# How much of a lattice wave gets through one modified bond in an atomic chain?

## Question

I model a bonded interface as two identical semi-infinite chains, with atoms of mass $m$ and nearest-neighbour springs $k$, joined by a single spring of stiffness $bk$. The two sides are the same, so any reflection has to come from that one bond. How do I get the transmitted fraction of the energy at every frequency of the band, without a long-wavelength approximation?

The case I want to evaluate is an aluminium-like chain with $b$ = 0.8. What happens to waves near the band edge, and how much thermal resistance does the bond add?

## Answer

The transmitted fraction of the energy is

$$T=\frac{b^2(1-x)}{b^2+(1-2b)x},\qquad x=\frac{m\omega^2}{4k},\qquad 0<x<1 .$$

Problems 1 to 3 derive this formula, Problem 4 finds its behaviour across the band, Problem 5 turns it into a thermal resistance, and Problem 6 applies it to your chain.

**Premises and conventions.** The atoms are labelled by integers $n$, have spacing $d$ in each chain, and move along the chain with displacements $u_n$. All springs are harmonic and connect nearest neighbours. The left chain is $n\le0$, the right chain is $n\ge1$, and the spring between atoms 0 and 1 has stiffness $bk$ with $b>0$. Motion at angular frequency $\omega>0$ is written

$$u_n(t)=\mathrm{Re}\left[U_n e^{-i\omega t}\right].$$

The letter $T$ is reserved for the transmission, and temperature is written $\Theta$.

### Problem 1. Waves and their power in a uniform chain

*For $b=1$, find the frequencies of the travelling waves, their group velocity, and the mean power carried by $U_n=Ae^{iqn}+Be^{-iqn}$, where $q$ is the phase advance per atom.*

**Solution.** Newton's law for atom $n$ becomes

$$-m\omega^2U_n=k(U_{n+1}-U_n)+k(U_{n-1}-U_n).\tag{1}$$

Inserting $U_n=e^{\pm iqn}$ gives $m\omega^2=2k(1-\cos q)=4k\sin^2(q/2)$. With the band-edge frequency $\omega_m=2\sqrt{k/m}$ this reads

$$x=\frac{m\omega^2}{4k}=\left(\frac{\omega}{\omega_m}\right)^2=\sin^2\frac q2 .\tag{2}$$

Each $x$ between 0 and 1 belongs to one $q$ between 0 and $\pi$, and we take $q$ in this interval. Above $\omega_m$ no real $q$ satisfies (2), so there is no travelling wave. The wave number is $q/d$, which makes the group velocity

$$v=d\,\frac{\mathrm d\omega}{\mathrm dq}=v_0\cos\frac q2=v_0\sqrt{1-x},\qquad v_0=\frac{\omega_m d}{2}.\tag{3}$$

It falls from the sound velocity $v_0$ at long wavelengths to zero at the band edge.

For the power, take a spring of stiffness $\kappa$ between atoms $n$ and $n+1$. It pushes atom $n+1$ with the force $\kappa(u_n-u_{n+1})$, and that atom has the velocity amplitude $-i\omega U_{n+1}$. The time average of a product of two harmonic quantities with amplitudes $X$ and $Y$ is $\tfrac12\mathrm{Re}(X^*Y)$. The mean power flowing to the right is therefore

$$P=\tfrac12\mathrm{Re}\left[\kappa(U_n-U_{n+1})^*(-i\omega U_{n+1})\right]=\tfrac12\kappa\omega\,\mathrm{Im}\left(U_n^*U_{n+1}\right).\tag{4}$$

For the superposition of two waves,

$$U_n^*U_{n+1}=|A|^2e^{iq}+|B|^2e^{-iq}+AB^*e^{iq(2n+1)}+A^*Be^{-iq(2n+1)} .$$

The last two terms are complex conjugates of each other, so their sum is real and drops out of (4). With $\kappa=k$,

$$P=\tfrac12k\omega\sin q\,\left(|A|^2-|B|^2\right).\tag{5}$$

Since $\sin q>0$, the wave $e^{iqn}$ carries energy to the right and $e^{-iqn}$ carries it to the left. Their powers subtract without an interference term.

### Problem 2. The matching conditions at the bond

*A wave of unit amplitude arrives from the left. Reduce the equations of motion of the joined chains to two conditions on the reflected amplitude $\rho$ and the transmitted amplitude $\tau$.*

**Solution.** Define two sequences for all integers $n$:

$$L_n=e^{iqn}+\rho\,e^{-iqn},\qquad M_n=\tau\,e^{iqn}.$$

Both satisfy (1) at every $n$. The physical amplitudes are $U_n=L_n$ for $n\le0$ and $U_n=M_n$ for $n\ge1$. The values $L_1$ and $M_0$ are continuations of each solution by one site across the bond.

Atoms with $n\le-1$ or $n\ge2$ are attached to two ordinary springs, and their equations of motion are already satisfied. The two remaining atoms obey

$$-m\omega^2L_0=k(L_{-1}-L_0)+bk(M_1-L_0),$$

$$-m\omega^2M_1=k(M_2-M_1)-bk(M_1-L_0).$$

From the first equation subtract (1) written for $L$ at $n=0$. From the second subtract (1) written for $M$ at $n=1$. The inertial terms cancel and leave

$$k(L_1-L_0)=bk(M_1-L_0)=k(M_1-M_0)\equiv F .$$

Here $F$ is the amplitude of the tension in the modified bond. The difference between the two solutions at site 0 follows from it:

$$M_0-L_0=(M_1-L_0)-(M_1-M_0)=\frac{F}{bk}-\frac Fk .$$

The bond thus enters through its excess compliance $1/(bk)-1/k$. We measure this in units of $1/k$ by defining

$$\gamma=\frac1b-1=\frac{1-b}{b},\tag{6}$$

which is positive for a soft bond and lies between $-1$ and 0 for a stiff one. The two conditions are

$$L_1-L_0=M_1-M_0,\qquad M_0-L_0=\gamma\,(M_1-M_0).\tag{7}$$

The first says that both solutions carry the same tension at the bond. The second says that the displacement jumps by that tension times the excess compliance.

### Problem 3. The transmission

*Solve (7), find the transmitted fraction of the power as a function of $x$ and $b$, and check the energy balance.*

**Solution.** Put $z=e^{iq}$, so that $L_0=1+\rho$, $L_1=z+\rho/z$, $M_0=\tau$ and $M_1=\tau z$. The first condition becomes

$$(z-1)\left(1-\frac{\rho}{z}\right)=(z-1)\,\tau .$$

Inside the band $z\ne1$, so $\rho=z(1-\tau)$. The second condition is $\tau-1-\rho=\gamma\tau(z-1)$, and eliminating $\rho$ gives

$$(\tau-1)(z+1)=\gamma\tau(z-1).$$

Inside the band we also have $z\neq-1$, and $(z-1)/(z+1)=i\tan(q/2)$. Hence

$$\tau=\frac{1}{1-i\eta},\qquad \rho=\frac{-i\eta\,e^{iq}}{1-i\eta},\qquad \eta=\gamma\tan\frac q2 .\tag{8}$$

The two chains have the same $k$ and, at a given frequency, the same $q$. The prefactor in (5) is then common to the incident and the transmitted wave, and the ratio of their powers is

$$T=|\tau|^2=\frac1{1+\eta^2}.$$

By (2), $\tan^2(q/2)=x/(1-x)$, so

$$T=\frac{1-x}{1-x+\gamma^2x}.\tag{9}$$

Multiply numerator and denominator by $b^2$. The denominator becomes $b^2(1-x)+(1-b)^2x=b^2+(1-2b)x$, which gives the result:

$$\boxed{\,T=\frac{b^2(1-x)}{b^2+(1-2b)x}\,}\tag{10}$$

It holds for every $b>0$ and $0<x<1$ in the harmonic nearest-neighbour chain with equal masses. For $b=1$ it gives $T=1$, as the uniform chain requires. For $b\to0$ at fixed $x$ it gives $T\to0$, the value for two disconnected chains.

The reflected fraction is $|\rho|^2=\eta^2/(1+\eta^2)$, so $|\rho|^2+T=1$. We can also compute the power in the modified bond itself. From (7), $U_0=\tau(1+\gamma-\gamma z)$, while $U_1=\tau z$, so

$$\mathrm{Im}\left(U_0^*U_1\right)=|\tau|^2(1+\gamma)\sin q .$$

With $\kappa=bk$ and $b(1+\gamma)=1$, equation (4) gives $P=\tfrac12k\omega\,T\sin q$. The same mean power therefore flows through the left chain, the bond and the right chain.

### Problem 4. The shape of the transmission curve

*For $b\ne1$, find (a) the behaviour at the two ends of the band, (b) the frequency at which half the power is transmitted, and (c) whether two different bonds can have the same $T$ at all frequencies.*

**Solution.** (a) Differentiating (9) gives

$$\frac{\mathrm dT}{\mathrm dx}=-\frac{\gamma^2}{(1-x+\gamma^2x)^2}<0,$$

so the transmission falls monotonically across the band. At the lower end,

$$1-T=\gamma^2\left(\frac{\omega}{\omega_m}\right)^2+O(\omega^4).\tag{11}$$

Long waves pass with $T\to1$ for any fixed $b>0$, because the tension they produce, and with it the displacement jump in (7), vanishes as $q\to0$.

At the upper end write $\omega=\omega_m(1-\delta)$, so that $1-x=\delta(2-\delta)$. Expanding (9) in $\delta$ at fixed $\gamma$ gives

$$T=\frac{2\delta}{\gamma^2}+O(\delta^2).\tag{12}$$

The transmission vanishes linearly at the band edge, however close $b$ is to 1. To see the cause, use (2) and (3) to rewrite the scattering parameter as

$$\eta=\gamma\,\frac{\omega d}{2v}.$$

At the edge $\omega$ stays finite while the group velocity goes to zero, so $|\eta|$ diverges for every nonzero $\gamma$.

(b) The condition $T=\tfrac12$ means $\eta^2=1$, or $\gamma^2x=1-x$. Its solution is

$$\frac{\omega_{1/2}}{\omega_m}=\frac1{\sqrt{1+\gamma^2}}=\frac{b}{\sqrt{b^2+(1-b)^2}}.\tag{13}$$

More than half the power is reflected between $\omega_{1/2}$ and $\omega_m$. For small $\gamma$ this window takes up a fraction $\gamma^2/2+O(\gamma^4)$ of the band. As $b\to1$, the uniform chain is recovered through the shrinking of the window, while $T$ still reaches zero at its upper end.

The transmitted fraction $T$ from (10) is plotted against $\omega/\omega_m$ for your bond, $b$ = 0.8, and for $b=9/10$, $1/2$ and $1/5$. Every curve falls from 1 to 0, and the closer $b$ is to 1, the more the fall is confined to the band edge. For your bond the long-wave law (11) follows the full result at low frequencies but misses this drop, which passes through $T=\tfrac12$ at $\omega_{1/2}/\omega_m$ = 0.970.

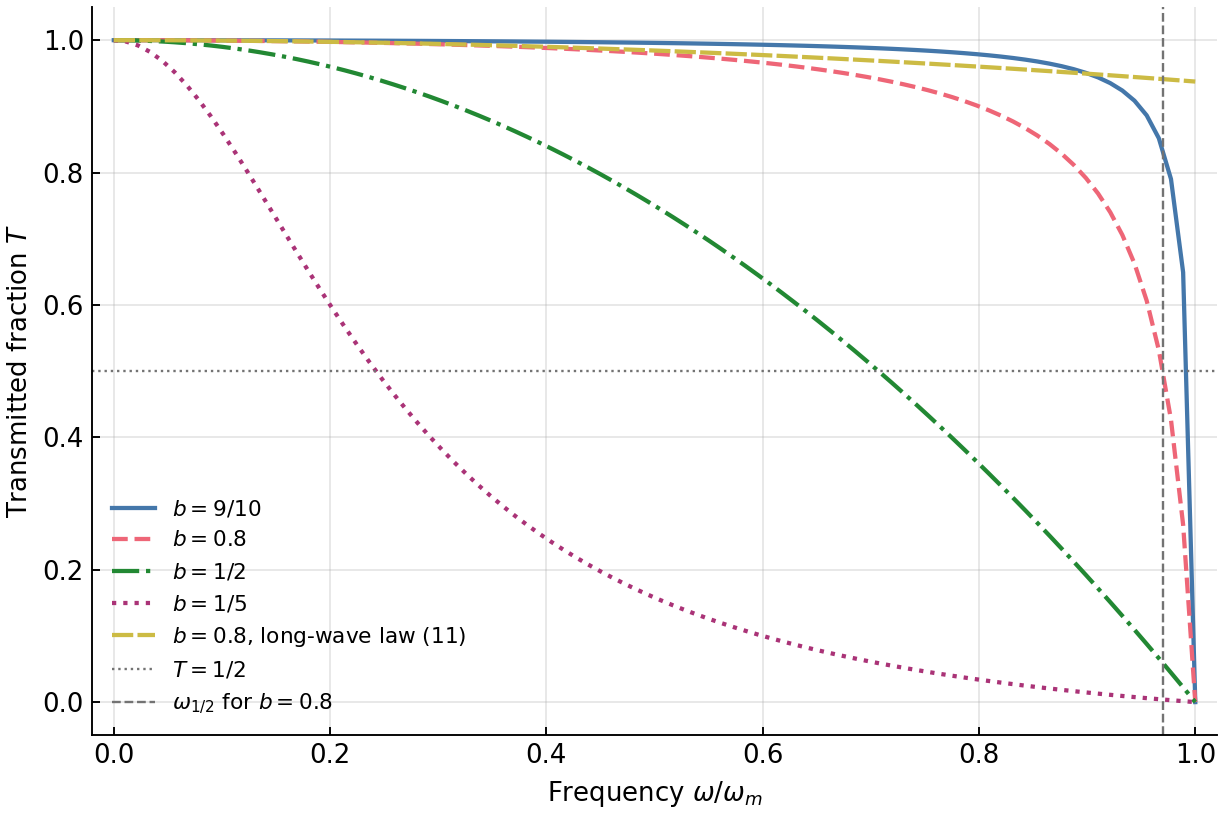

(c) Equation (9) depends on the bond through $\gamma^2$. A different bond $b'$ therefore has the same transmission if $\gamma'=-\gamma$, that is,

$$\frac1b+\frac1{b'}=2,\qquad b'=\frac{b}{2b-1}.\tag{14}$$

This partner is positive and finite for $b>\tfrac12$. Each soft bond with $\tfrac12<b<1$ thus has a stiff partner that transmits the same power at every frequency of the band.

### Problem 5. From transmission to thermal resistance

*Let the waves arriving from the left be thermally occupied at temperature $\Theta+\Delta\Theta$ and those arriving from the right at $\Theta$, with no scattering inside the chains. Find the conductance to first order in $\Delta\Theta$, the resistance added by the bond, and their limits at high and low temperature.*

**Solution.** A mode of frequency $\omega$ holds on average $N=1/(e^{\hbar\omega/k_B\Theta}-1)$ phonons of energy $\hbar\omega$. An interval $\mathrm dq$ contains $\mathrm dq/(2\pi d)$ right-moving modes per unit length, which travel with $v=d\,(\mathrm d\omega/\mathrm dq)$. The energy current arriving at the bond in this interval is therefore $\hbar\omega N\,\mathrm d\omega/2\pi$.

The structure is mirror symmetric about the middle of the bond, so waves from the right have the same $T$. Subtracting the two transmitted currents and dividing by $\Delta\Theta$ gives the Landauer conductance

$$G=\int_0^{\omega_m}\frac{\mathrm d\omega}{2\pi}\,\hbar\omega\,\frac{\partial N}{\partial\Theta}\,T .$$

Introduce the scaled frequency $y=\omega/\omega_m$, so that $x=y^2$, and the scales

$$\Theta_m=\frac{\hbar\omega_m}{k_B},\qquad G_*=\frac{k_B\omega_m}{2\pi}.$$

The heat capacity of one mode is $\hbar\omega\,\partial N/\partial\Theta=k_BC(w)$, with $w=\hbar\omega/k_B\Theta$ and

$$C(w)=\left[\frac{w}{2\sinh(w/2)}\right]^2 .$$

The conductance becomes

$$G=G_*\int_0^1T\;C\!\left(\frac{y\,\Theta_m}{\Theta}\right)\mathrm dy .\tag{15}$$

Call its value for the uniform chain, where $T=1$, $G_0$. This value is finite, so the uniform chain already has a resistance $1/G_0$ between the two incoming populations. We define the resistance added by the bond as

$$R=\frac1G-\frac1{G_0},\tag{16}$$

which vanishes for $b=1$ and is positive for any other bond.

**High temperature.** For $\Theta/\Theta_m\to\infty$, $C\to1$ throughout the band and $G_0\to G_*$. Put $\beta=1-\gamma^2$, which lies between 0 and 1 when $b>\tfrac12$ and $b\ne1$. Then (9) splits as

$$T=\frac{1-y^2}{1-\beta y^2}=\frac1\beta\left[1-\frac{1-\beta}{1-\beta y^2}\right].$$

Integration over $y$ gives the band average of the transmission,

$$J=\int_0^1T\,\mathrm dy=\frac1\beta\left[1-(1-\beta)\frac{\operatorname{artanh}\sqrt\beta}{\sqrt\beta}\right],\tag{17}$$

and the limits are

$$G\to G_*J,\qquad R\to\frac{1-J}{G_*J}.\tag{18}$$

**Low temperature.** For $\Theta/\Theta_m\to0$ at fixed $b$, change the variable in (15) to $w$, extend its range to infinity, and use (11) for $1-T$. With the Bose integrals

$$\int_0^\infty C\,\mathrm dw=\frac{\pi^2}{3},\qquad\int_0^\infty w^2C\,\mathrm dw=\frac{4\pi^4}{15},$$

the leading terms are

$$G_0\simeq G_*\frac{\pi^2}{3}\frac{\Theta}{\Theta_m},\qquad G_0-G\simeq G_*\frac{4\pi^4}{15}\gamma^2\left(\frac{\Theta}{\Theta_m}\right)^3 .$$

To leading order $R=(G_0-G)/G_0^2$, so

$$R\simeq\frac{12}{5}\,\frac{\gamma^2}{G_*}\,\frac{\Theta}{\Theta_m}.\tag{19}$$

The added resistance starts from zero linearly in temperature and tends to the constant in (18) at high temperature.

### Problem 6. An aluminium-like chain with $b$ = 0.8

*Let each atom of the chain stand for one (100) plane of a face-centred cubic crystal, moving along the plane normal. Take $m$ = 26.98 amu, the compiled room-temperature elastic constant of aluminium $C_{11}$ = 106.75 GPa (Blaschke), and an assumed cube edge $a$ = 0.4 nm. Find the transmission near the band edge. Then find the added resistance at 300 K, modelling the interface as independent parallel chains, one for each atom of a plane.*

**Solution.** The numbers below belong to this model, with its assumed cube edge and its single direction of motion.

**Spring constant.** The (100) planes are a distance $d=a/2$ apart, and each atom in a plane occupies the area $S=a^2/2$. A uniform strain $\varepsilon$ along the normal, without lateral strain, produces the stress $C_{11}\varepsilon$. In the chain it stretches each spring by $\varepsilon d$. Equating the forces per atom, $k\varepsilon d=C_{11}\varepsilon S$, gives

$$k=\frac{C_{11}S}{d}=C_{11}a .$$

Thus $k$ = 42.7 N/m, and the modified bond has $bk$ = 34.2 N/m. The sound velocity is $v_0$ = 6170 m/s. The band edge lies at $\omega_m/2\pi$ = 9.83 THz, which corresponds to $\Theta_m$ = 472 K.

**Transmission.** Equation (6) gives $\gamma$ = 0.25. Equations (3) and (10) then give the following values.

| $\omega/\omega_m$ | $\omega/2\pi$ (THz) | $x$ | $v/v_0$ | $T$ |
|---|---|---|---|---|
| 0.5 | 4.91 | 0.250 | 0.866 | 0.980 |
| 0.9 | 8.84 | 0.810 | 0.436 | 0.790 |
| 0.95 | 9.34 | 0.902 | 0.312 | 0.634 |
| 0.99 | 9.73 | 0.980 | 0.141 | 0.245 |
| 0.999 | 9.82 | 0.998 | 0.0447 | 0.0311 |

The last column is fixed by $b$ and $\omega/\omega_m$, so it is independent of the assumed cube edge.

By (13), the transmission passes through $\tfrac12$ at $\omega_{1/2}/\omega_m$ = 0.970, or 9.53 THz. The window of majority reflection is the top 3.0 % of the band, with a width of 0.29 THz.

The slope in the edge law (12) is $2/\gamma^2$ = 32. For the last two rows this law gives 0.320 and 0.0320, against the full values 0.245 and 0.0311. By (14), a stiff bond with $b'$ = 1.33 would produce the same table.

**Conductance and resistance.** The conductance scale is $G_*$ = 1.36 × 10⁻¹⁰ W/K. Numerical integration of (15) at 300 K gives $G_0$ = 1.27 × 10⁻¹⁰ W/K for the uniform chain and $G$ = 1.18 × 10⁻¹⁰ W/K with the modified bond. The bond lowers the conductance by 6.9 %.

The deficit $G_0-G$ is the integral (15) with $1-T$ in place of $T$. Restricting it to $y>9/10$ shows that the top tenth of the band supplies 55 % of the deficit, which is more than half.

Independent chains conduct in parallel, one per area $S$ = 0.080 nm². The conductance per unit area is then $G/S$ = 1.48 × 10⁹ W/(m² K), and the added resistance of unit area is $RS$. In the high-temperature limit, (17) gives $J$ = 0.925 and (18) gives $RS$ = 4.81 × 10⁻¹¹ m² K/W. At 300 K, equation (16) gives the added boundary resistance of the model interface:

$RS$ = **4.67 × 10⁻¹¹ m² K/W**.